Dear colleague, take argon carrying trace oxygen at inlet concentration $c_0$ into a fresh, oxygen-free bed of reduced copper from $t=0$. I assume plug flow at constant superficial velocity $v$, constant void fraction $\varepsilon$, and irreversible uptake with constant $k$. With $q$ and capacity $q_0$ in moles of O₂ per bed volume,

$$\varepsilon\,\partial_t c+v\,\partial_z c+\partial_t q=0,\qquad \partial_t q=kc(q_0-q).$$

## Groups and solution

Amount, length and time reduce the seven quantities $c_0,q_0,k,v,z,t,\varepsilon$ to four groups: $kq_0z/v$, $kc_0t$, $c_0/q_0$ and $\varepsilon$. The equations combine these into two:

$$Z=\frac{kq_0z}{v},\qquad T=kc_0\tau,\qquad \tau=t-\frac{\varepsilon z}{v}.$$

For $u=c/c_0$ and $w=q/q_0$, they become $u_Z=-u(1-w)$ and $w_T=u(1-w)$. Hence $u_Z=(1-w)_T$, so a function $\phi$ exists with $u=\phi_T$ and $1-w=\phi_Z$. Then $\phi_{TZ}=-\phi_T\phi_Z$, which means $(e^\phi)_{TZ}=0$. The conditions $u(0,T)=1$ and $w(Z,0)=0$, with $\phi(0,0)=0$, give $e^\phi=e^T+e^Z-1$ and

$$u=\frac{e^T}{e^T+e^Z-1}\quad(T\ge0),$$

with $c=0$ before gas arrival, $\tau<0$.

## Limits

Parameters not named are held fixed.

| Regime | $u$ with leading correction |
|---|---|
| small $c_0$ or $\tau$ | $e^{-Z}[1+T(1-e^{-Z})]$ |
| large $c_0$ or $\tau$ | $1-(e^Z-1)e^{-T}$ |
| small $q_0$ or $z$; large $v$ | $1-Ze^{-T}$ |
| large $q_0$ | $e^{T-Z}[1-(e^T-1)e^{-Z}]$ |
| small $k$ | $1-Z+Z^2/2+ZT$ |
| large $k$, $0<T<Z$ | $e^{-(Z-T)}$ |
| large $k$, $T>Z$ | $1-e^{-(T-Z)}$ |

At fixed $t$, increasing $z$ or decreasing $v$ leads to the arrival limit $T\to0$ at $z=vt/\varepsilon$; the first row applies there. To follow the front through a deep bed, fix $s=T-Z$ instead. With $L=1/(1+e^{-s})$,

$$u=L+L(1-L)e^{-Z}+O(e^{-2Z}).$$

Because $u_T=u(1-u)$, a small $\varepsilon$ changes the $\varepsilon=0$ value $u_0$ by $-(kc_0\varepsilon z/v)\,u_0(1-u_0)$. Near $\varepsilon=1$, the change from the endpoint value $u_1$ is $+(1-\varepsilon)(kc_0z/v)\,u_1(1-u_1)$.

## Crossovers

Setting $u=b$ gives the service time

$$t_b=\frac{\varepsilon z}{v}+\frac{1}{kc_0}\ln\frac{b(e^Z-1)}{1-b},\qquad Z\ge\ln\frac1b.$$

Equality in the condition marks failure on arrival. It sets the minimum depth $z_b=v\ln(1/b)/(kq_0)$ and the maximum velocity $v_b=kq_0z/\ln(1/b)$; the same equality gives the thresholds in $k$ and $q_0$. For $Z>\ln2$, the crossover in $\tau$ or $c_0$ is $kc_0\tau=\ln(e^Z-1)$, where $u=1/2$. Void storage equals bound storage at saturation when $\varepsilon c_0=q_0$.

## Numbers for your bed

Take 300 K, 100000 Pa, $v=$ 0.1 m/s, $z=$ 0.3 m, and oxygen mole fractions of 10⁻⁵ at the inlet and 10⁻⁹ at the outlet limit. The ideal-gas law gives $c_0=$ 4.01 × 10⁻⁴ mol/m³. For the model bed I assume $q_0=$ 500 mol/m³, $k=$ 0.02 m³/(mol s) and $\varepsilon=$ 0.4.

| Model result | Value |
|---|---|
| $Z$ | 30 |
| $\varepsilon c_0/q_0$ | 3.21 × 10⁻⁷ |
| $1/(kc_0)$ | 1.25 × 10⁵ s |
| $z_b$ | 0.0921 m |
| $v_b$ | 0.326 m/s |
| $t_b$ | 2.59 × 10⁶ s |

Doubling $v$ reduces $t_b$ to 7.22 × 10⁵ s, less than half its former value: the capacity term in $T_b$ halves, while the kinetic penalty $\ln[(1-b)/b]$ stays fixed.

The service time $t_b$ is plotted against $v$ at $z=$ 0.3 m, $c_0=$ 4.01 × 10⁻⁴ mol/m³, $q_0=$ 500 mol/m³, $\varepsilon=$ 0.4 and $b=$ 1.00 × 10⁻⁴, for $k=$ 0.02 m³/(mol s) and for the capacity-only limit $k\to\infty$. The two curves stay an almost constant time apart up to $v_b$, where the bed with finite $k$ fails on arrival although capacity alone would still give 1.15 × 10⁶ s.

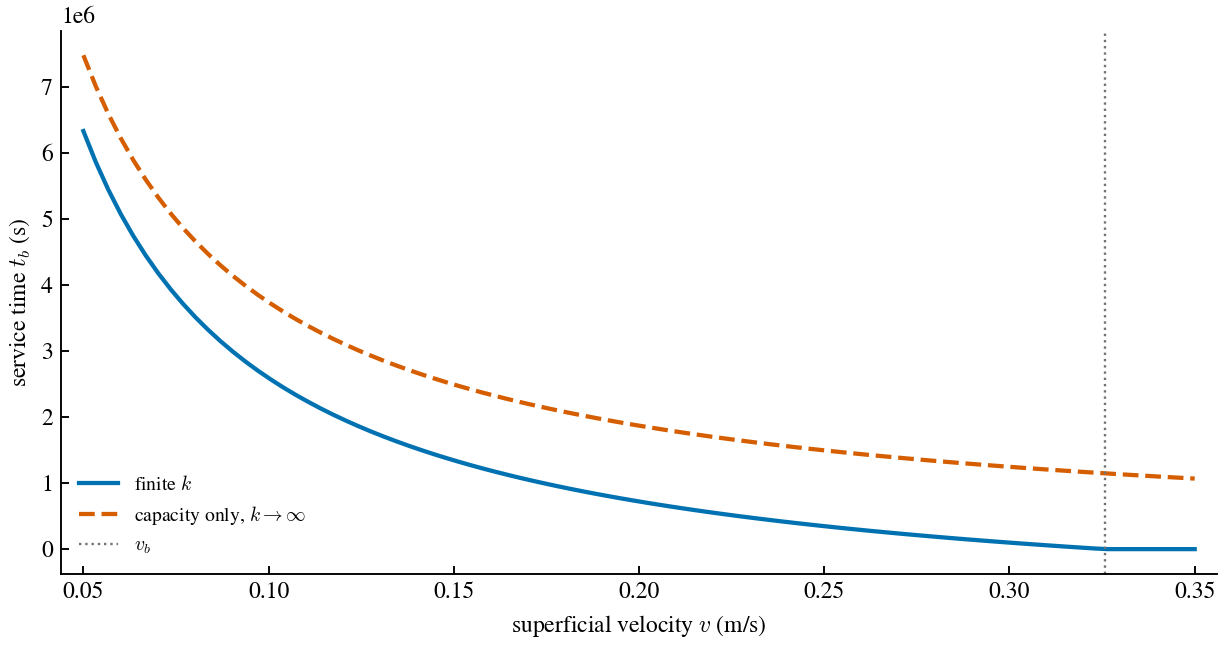

